Dirac charge quantisation from Wu–Yang patches

Conventions

Units are SI, h = 2πħ, and e is the elementary charge. The spherical coordinates r, θ, φ have unit vectors e_r, e_θ, e_φ. The distance from the z axis is ρ = r sin θ, so that ∇φ = e_φ/ρ. Closed surfaces are oriented outwards, and circles around the z axis run towards increasing φ unless stated otherwise. A star marks the complex conjugate and a dagger the conjugate transpose.

A monopole of total flux g is fixed at the origin, which is removed from space. Its field is

B = g e_r/(4πr²).   (1)

In Problems 1 to 5 a spinless, nonrelativistic particle of mass M and charge q ≠ 0 moves in this field. Its Hamiltonian is H = Π²/2M, where Π = −iħ∇ − qA is the kinetic momentum and ∇×A = B.

Problem 1. One potential is not enough

Show that the field (1) has no divergence for r > 0, and that for g ≠ 0 it is nevertheless not the curl of one potential that is smooth for all r > 0.

Solution

The field is radial, so ∇·B = (1/r²) ∂(r²B_r)/∂r. This vanishes because r²B_r = g/4π is constant. The flux through a sphere around the origin is 4πr²B_r = g.

Suppose that B = ∇×A with A smooth on the whole sphere. By Stokes' theorem the flux through the northern hemisphere is ∮A·dl along the equator. The southern hemisphere has the same boundary with the opposite orientation, so its flux is −∮A·dl. The two add to zero, which contradicts g ≠ 0.

Problem 2. Two patches

Let the patch U_N be space without the half axis θ = π, and let U_S be space without the half axis θ = 0. Find on each patch a smooth potential of the form A(r, θ) e_φ. Compute the difference of the two potentials on the overlap, which is space without the z axis.

Solution

Take the circle of polar angle θ on a sphere of radius r. The cap north of it has area 2πr²(1 − cos θ) and carries the flux g(1 − cos θ)/2. If the potential is smooth on this cap, the flux equals the line integral 2πr sin θ A(r, θ). The cap south of the circle carries the flux g(1 + cos θ)/2. Its boundary runs backwards, so for a potential smooth on that cap the flux equals −2πr sin θ A(r, θ). The two choices give

A_N = g(1 − cos θ) e_φ/(4πr sin θ),
A_S = −g(1 + cos θ) e_φ/(4πr sin θ).   (2)

The curl of A(r, θ) e_φ has the radial component (1/(r sin θ)) ∂(A sin θ)/∂θ and the polar component −(1/r) ∂(rA)/∂r. For both potentials the first is g/(4πr²) and the second is zero, so both reproduce (1).

Smoothness on the axis can be read from the Cartesian forms

A_N = (g/4π) (−y, x, 0)/[r(r + z)],
A_S = −(g/4π) (−y, x, 0)/[r(r − z)].

Since r + z > 0 throughout U_N and r − z > 0 throughout U_S, each potential is smooth on its own patch. Together the patches cover all points with r > 0. On the overlap the cosines cancel in the difference:

A_N − A_S = g e_φ/(2πr sin θ) = ∇(gφ/2π).   (3)

The gradient in (3) is single-valued, but the function gφ/2π increases by g on each turn around the axis.

Problem 3. Joining the wave functions

Define a state as a pair of smooth, single-valued functions, ψ_N on U_N and ψ_S on U_S. On the overlap they are related by ψ_N = tψ_S. The transition function t is smooth and single-valued, has modulus 1, and is the same for all states. Require that the kinetic momentum turns such a pair into another such pair:

(−iħ∇ − qA_N)(tψ_S) = t(−iħ∇ − qA_S)ψ_S for every ψ_S.   (4)

Find t and the condition on q and g under which it exists.

Solution

By the product rule the left side of (4) is t(−iħ∇ − qA_N)ψ_S − iħ(∇t)ψ_S. The terms with ∇ψ_S cancel between the two sides, and what remains is

−iħ∇t = q(A_N − A_S)t.   (5)

With (3), this says that t is independent of r and θ and that ∂t/∂φ = (iqg/2πħ)t. A constant phase factor can be absorbed into ψ_N, so the solution is

t = exp(iqgφ/2πħ).

The angles φ and φ + 2π label the same point. Single-valuedness of t therefore requires exp(iqg/ħ) = 1, which is Dirac's condition

qg = 2πħn, with n an integer.   (6)

The condition is also sufficient. If it holds, t = exp(inφ) is smooth and single-valued on the overlap and satisfies (5). The density |ψ|² and the current Re(ψ*Πψ)/M then have the same values in both patches, because the factors t and t* cancel. Applying (4) twice gives H_N(tψ_S) = tH_Sψ_S, so the Schrödinger equations of the two patches agree on the overlap.

By (6), a single monopole of flux g ≠ 0 restricts the charge of every particle described in this way to an integer multiple of h/|g|. For a particle of charge e, the smallest nonzero magnitude of the monopole flux is h/e = 4.14 × 10⁻¹⁵ Wb.

Problem 4. The integer is the first Chern number

Let Σ be a sphere or a smoothly deformed sphere, cut by a smooth closed curve C into two discs N and S. Orient C as the boundary of N. Let a field B, which need not be spherically symmetric, have smooth potentials A_N around N and A_S around S. Let them be joined near C by a transition function that obeys (5). Define the first Chern number, with this choice of sign, as

c₁ = (q/2πħ) ∮ B·dS, taken over Σ.   (7)

(a) Show that c₁ is an integer, and that it equals n for the monopole.
(b) Show that it is unchanged by gauge transformations within the patches and by deformations of Σ that cross no source.

Solution

(a) Apply Stokes' theorem to each disc with its own potential. The boundary of S is C reversed, so the total flux is the integral of A_N − A_S along C. Write t = exp(iγ), with γ followed continuously along C. Equation (5) becomes q(A_N − A_S) = ħ∇γ, and hence

c₁ = (1/2π) ∮ ∇γ·dl = Δγ/2π.

Here Δγ is the change of γ in one circuit. Because t returns to its starting value, Δγ is a multiple of 2π. Thus c₁ is an integer, the winding number of t. For the monopole take C to be the equator. Then γ = nφ and c₁ = n.

(b) Let χ_N and χ_S be smooth, single-valued real functions on the two patches. A gauge transformation replaces A_N by A_N + ∇χ_N and ψ_N by exp(iqχ_N/ħ)ψ_N, and likewise in the southern patch. It adds q(χ_N − χ_S)/ħ to γ. This addition returns to its starting value after a circuit of C, so Δγ is unchanged. In particular, no such transformation can make t equal to 1 when c₁ ≠ 0.

If two surfaces bound a region in which B is smooth and free of divergence, the divergence theorem gives them equal fluxes and hence equal c₁. For the field (1), c₁ = n on every such surface that encloses the origin, and c₁ = 0 on every one that leaves it outside.

Problem 5. The Chern number counts vortices

Suppose that a state has finitely many zeros on Σ, none of them on C. The index w of a zero is the change of the phase of ψ, divided by 2π, along a small loop around it. The loop runs anticlockwise as seen from outside Σ.

(a) Find the sum of the indices.
(b) For the monopole with n ≥ 0, construct states with zeros at the poles and check the sum.
(c) Find the circulation of the flow velocity around a disc on Σ that lies within one patch.

Solution

(a) Away from the zeros the gradient of the phase has no curl. Apply Stokes' theorem to N with small discs around its zeros removed. The phase of ψ_N is found to change along C by 2πw_N, where w_N is the sum of the indices in N. The boundary of S is C reversed, so the phase of ψ_S changes along C by −2πw_S, where w_S is the sum of the indices in S. The relation ψ_N = tψ_S gives 2πw_N = −2πw_S + Δγ, or

w_N + w_S = c₁.   (8)

A state without zeros would make the left side vanish. For c₁ ≠ 0, every state therefore vanishes somewhere on Σ.

(b) For k = 0, 1, …, n take

ψ_N = [cos(θ/2)]^(n−k) [sin(θ/2) exp(iφ)]^k,
ψ_S = [cos(θ/2) exp(−iφ)]^(n−k) [sin(θ/2)]^k.

These obey ψ_N = exp(inφ)ψ_S. On U_N the function cos(θ/2) is smooth and positive, and sin(θ/2) exp(iφ) = (x + iy)/[2r cos(θ/2)] is smooth. On U_S the function sin(θ/2) is smooth and positive, and cos(θ/2) exp(−iφ) = (x − iy)/[2r sin(θ/2)] is smooth. Each pair is thus a state.

The index at the north pole is k. At the south pole, anticlockwise as seen from outside means decreasing φ, so the index there is n − k. An index of 0 means here that the state does not vanish at that pole. The sum is n, as (8) requires.

(c) The velocity is the current divided by the density:

v = (ħ∇ arg ψ − qA)/M.   (9)

It is the same in both patches by Problem 3. Let the disc carry the flux Φ and contain zeros of total index w, with no zero on its boundary. The phase term of (9) contributes 2πħw/M to the boundary integral, and Stokes' theorem turns the potential term into −qΦ/M. The circulation is

Γ = ∮ v·dl = (hw − qΦ)/M.   (10)

Problem 6. A synthetic potential for a neutral spin-1 atom

A neutral atom of mass M and spin 1 has a three-component wave function Ψ, written in the basis F_z = +1, 0, −1. The spin matrices F are dimensionless. For a unit vector u, with u₊ = u_x + iu_y and u₋ = u_x − iu_y, the matrix F·u has the rows

(u_z, u₋/√2, 0),
(u₊/√2, 0, u₋/√2),
(0, u₊/√2, −u_z).

A laboratory field B_lab acts through the Zeeman term −μF·B_lab, with a constant μ assumed positive. Let u be the direction of B_lab, and remove the points where B_lab = 0. Assume that the spin follows the field, meaning that Ψ = ψζ, where ψ is a scalar and ζ is a normalised eigenvector of F·u with eigenvalue m.

Show that ψ has the kinetic energy of a charged particle, and that two choices of the phase of ζ are joined as in Problem 3.

Solution

Differentiating ζ†ζ = 1 shows that ζ†∇ζ is imaginary. The vector

a = iħζ†∇ζ   (11)

is therefore real. Split the derivative of ζ into a part along ζ and a part orthogonal to it, ∇ζ = −(i/ħ)aζ + (∇ζ)⊥. Then

−iħ∇Ψ = ζ(−iħ∇ − a)ψ − iħψ(∇ζ)⊥.

The two terms are orthogonal in spin space, so their squared norms add:

(ħ²/2M)|∇Ψ|² = |(−iħ∇ − a)ψ|²/2M + W|ψ|²,
W = (ħ²/2M)(|∇ζ|² − |ζ†∇ζ|²).   (12)

The squares are summed over spatial directions and spin components. The Zeeman term adds −mμ|B_lab||ψ|² to the energy density. Thus ψ moves in the scalar potential W − mμ|B_lab| and in a vector potential. The vector a takes the place of qA, and the synthetic field b = ∇×a takes the place of qB.

Now let ζ_N and ζ_S be smooth choices of the eigenvector on two patches. The eigenvalues +1, 0, −1 are distinct, so on the overlap the two choices differ by a phase factor, ζ_S = tζ_N. Inserting this in (11) gives

a_S = a_N + iħ(∇t)/t,

which is (5) with a in place of qA. Both patches describe the same Ψ, so ψ_Nζ_N = ψ_Sζ_S and ψ_N = tψ_S. The orthogonal part (∇ζ)⊥ is multiplied by t, which leaves W unchanged. Problems 4 and 5 therefore apply with qA replaced by a and qB by b.

Problem 7. The monopole at the zero of a quadrupole field

Take B_lab = G(x, y, −2z) with a constant gradient G > 0.

(a) For m = +1, construct ζ_N and ζ_S and find the transition function.
(b) Find the synthetic potentials, the synthetic field and its flux.
(c) Find the Chern numbers for m = 0 and m = −1.

Solution

(a) Put s = √(ρ² + 4z²) and define the angle η by cos η = 2z/s and sin η = ρ/s. This is the polar angle of the point (x, y, 2z), so η = 0 on the upper half axis and η = π on the lower one. The field direction is

u = (sin η cos φ, sin η sin φ, −cos η).

With σ = sin(η/2) and κ = cos(η/2), take

ζ_N = (σ² exp(−2iφ), √2 σκ exp(−iφ), κ²),
ζ_S = (σ², √2 σκ exp(iφ), κ² exp(2iφ)).   (13)

Both have squared norm (σ² + κ²)² = 1. With sin η = 2σκ, the three rows of the equation (F·u)ζ = ζ reduce to the identities 2κ² − cos η = 1, σ² + κ² = 1 and 2σ² + cos η = 1. In Cartesian coordinates,

ζ_N = ((x − iy)²/[2s(s + 2z)], (x − iy)/(√2 s), (s + 2z)/(2s)),
ζ_S = ((s − 2z)/(2s), (x + iy)/(√2 s), (x + iy)²/[2s(s − 2z)]).

The first is smooth on U_N, where s + 2z > 0, and the second on U_S, where s − 2z > 0. From (13), ζ_S = exp(2iφ)ζ_N. Hence t = exp(2iφ) and n = 2.

(b) In (11), the derivatives of the real amplitudes add up to half the gradient of the squared norm, which is zero. The phases contribute ħ(2σ⁴ + 2σ²κ²)∇φ = 2ħσ²∇φ for ζ_N, and −ħ(2σ²κ² + 2κ⁴)∇φ = −2ħκ²∇φ for ζ_S. Therefore

a_N = ħ(1 − cos η)∇φ,
a_S = −ħ(1 + cos η)∇φ.   (14)

Equation (2) can be written qA_N = (qg/4π)(1 − cos θ)∇φ and qA_S = −(qg/4π)(1 + cos θ)∇φ. The potentials (14) have this form with η in place of θ and qg = 4πħ.

Their common curl is b = −ħ∇(cos η)×∇φ. In terms of the cylindrical unit vectors e_ρ and e_z, ∇(cos η) = (−2zρ e_ρ + 2ρ² e_z)/s³. The cross product with e_φ/ρ gives

b = 2ħ(ρ e_ρ + z e_z)/s³ = 2ħr e_r/s³.   (15)

This field is radial, with a strength that depends on direction. On a sphere of radius r put ξ = cos θ, so that s = r√(1 + 3ξ²). The flux is

∮ b·dS = 4πħ ∫ dξ/(1 + 3ξ²)^(3/2), with ξ from −1 to 1.

The antiderivative ξ/√(1 + 3ξ²) runs from −1/2 to 1/2. The flux is thus 4πħ = 2h, and (7) gives c₁ = 2, in agreement with the winding of t.

(c) Multiplication by the rows of F·u shows that (−u₋/√2, u_z, u₊/√2) is a normalised eigenvector with m = 0. It is smooth for all r > 0, so one can choose t = 1, and n = 0.

If (ζ₁, ζ₂, ζ₃) is an eigenvector with m = +1, conjugating the three rows shows that (ζ₃*, −ζ₂*, ζ₁*) is one with m = −1. Applied to (13), this replaces t by t*, so n = −2. In the quadrupole field the three levels thus have n = 2m.

Problem 8. Placing the monopole in a rubidium-87 condensate

Model a spin-1 rubidium-87 condensate by one mean-field spinor Ψ, with Ψ†Ψ the atom density and M = 87 amu. Assume that Ψ is smooth away from the zero of the laboratory field and that it has the form ψζ with m = +1. The results from here on belong to this model.

Apply a quadrupole field with G = 0.04 T/m and a uniform bias field B₀ along z. Consider the sphere of radius R = 5 μm around the origin.

(a) For which bias fields must the density vanish somewhere on the sphere?
(b) At zero bias, find the monopole flux and the magnetic field that would give a particle of charge e the same coupling as the atoms have.

Solution

(a) The total field is G(x, y, −2(z − z₀)) with z₀ = B₀/2G. Problem 7 applies with z replaced by z − z₀, and the patches move with the field zero.

For |z₀| < R the sphere encloses the zero, and c₁ = 2 by Problem 4. By (8) the density must then vanish somewhere on the sphere. If the zeros are finite in number, their indices add to 2.

For z₀ > R the half axis excluded from the southern patch misses the sphere and its interior. The potential a_S is smooth on the whole sphere, so the argument of Problem 1 gives zero flux and c₁ = 0. The spinor ζ_S multiplied by any smooth positive function is then a state without zeros in this region. For z₀ < −R the same holds with ζ_N. Leaving aside |z₀| = R, where the field zero lies on the sphere, a zero of the density is forced when

|B₀| < 2GR = 0.400 μT.

(b) For neutral atoms the synthetic flux fixes the product qg = 2h, which depends on none of G, μ and M. Setting q = e gives g = 2h/e = 8.27 × 10⁻¹⁵ Wb, and the equivalent magnetic field is b/e. On the equator s = R, and (15) gives the strength 2ħ/(eR²) = 52.7 μT. At the poles s = 2R, and the strength is ħ/(4eR²) = 6.58 μT.

Problem 9. Vortex lines and flow in the condensate

Set B₀ = 0 in the condensate of Problem 8. With a smooth positive function f(r), assume one of the states

ψ_N = f(r) κ^(2−k) [σ exp(iφ)]^k, with k = 0, 1 or 2.

(a) Locate the vortex lines, and find the velocity and the circulation around the z axis.
(b) Check the velocity against the three spin components of Ψ.
(c) Evaluate the flow on the sphere of radius R for k = 2, and extract the Chern number from the circulation for any k.

Solution

(a) Apart from the factor f, these are the states of Problem 5(b) for n = 2, with η in place of θ. The stretch z → 2z maps each patch onto itself, so they are smooth. On every sphere around the origin the index is k at the north pole and 2 − k at the south pole.

For k = 2, one line of zero density with index 2 runs along the upper half axis and ends at the monopole. For k = 0 it runs along the lower half axis. For k = 1, each half axis carries a line of index 1.

The phase of ψ_N is kφ. Equations (9) and (14) give

v = ħ(k − 1 + cos η) e_φ/(Mρ),
Γ = 2πρ v_φ = (h/M)(k − 1 + cos η).   (16)

This agrees with (10): the cap north of the circle contains the index k, and by (14) it carries the synthetic flux h(1 − cos η).

(b) By (13), the components F_z = +1, 0, −1 of Ψ = ψ_Nζ_N hold the following fractions of the local density:

P₊ = σ⁴ = (1 − cos η)²/4,
P₀ = 2σ²κ² = (1 − cos²η)/2,
P₋ = κ⁴ = (1 + cos η)²/4.

Their phases are (k − 2)φ, (k − 1)φ and kφ. The velocity of the full spinor, (ħ/M) Im(Ψ†∇Ψ)/(Ψ†Ψ), is therefore ħe_φ/(Mρ) times the mean winding number

(k − 2)P₊ + (k − 1)P₀ + kP₋ = k − 2σ² = k − 1 + cos η.

This reproduces (16) without using a vector potential.

(c) On the sphere, ρ = R sin θ and cos η = 2 cos θ/√(1 + 3 cos²θ). The unit of circulation is h/M = 4590 μm²/s. For k = 2 the formulas above give:

At θ = π/4: Γ = 1.894 h/M and v_φ = 391 μm/s, with P₊ = 0.003, P₀ = 0.100, P₋ = 0.897.

At θ = π/2: Γ = h/M and v_φ = 146 μm/s, with P₊ = 1/4, P₀ = 1/2, P₋ = 1/4.

At θ = 3π/4: Γ = 0.106 h/M and v_φ = 21.8 μm/s, with P₊ = 0.897, P₀ = 0.100, P₋ = 0.003.

For any of the three states, (16) shows that Γ tends to kh/M as the circle shrinks onto the north pole, and to (k − 2)h/M as it shrinks onto the south pole. The difference is independent of k:

Γ(north) − Γ(south) = 2h/M = 9170 μm²/s.

Multiplied by the atomic mass, this difference is the total synthetic flux 2h. The condensate thus satisfies Dirac's condition qg = 2πħn with first Chern number n = 2.

The same drop of 2h/M from the north pole to the south pole appears in all three curves of the figure, which show the circulation (16) against θ for k = 0, 1 and 2 on the sphere of radius R at zero bias. The drop is steepest at the equator, where the synthetic field (15) is strongest. Raising k by one only shifts a curve up by h/M, and a curve ends at zero at a pole that no vortex line passes through.

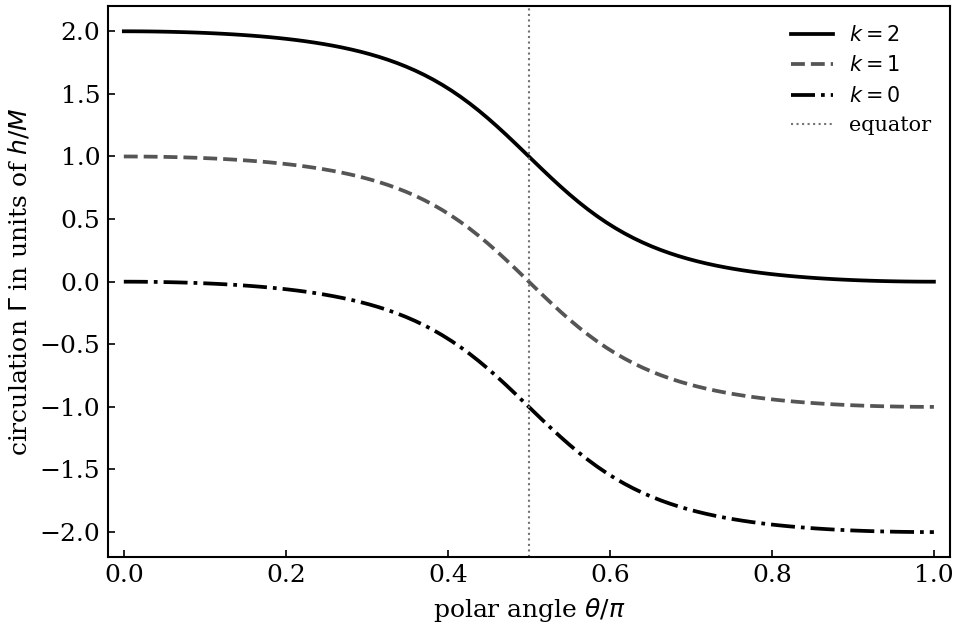

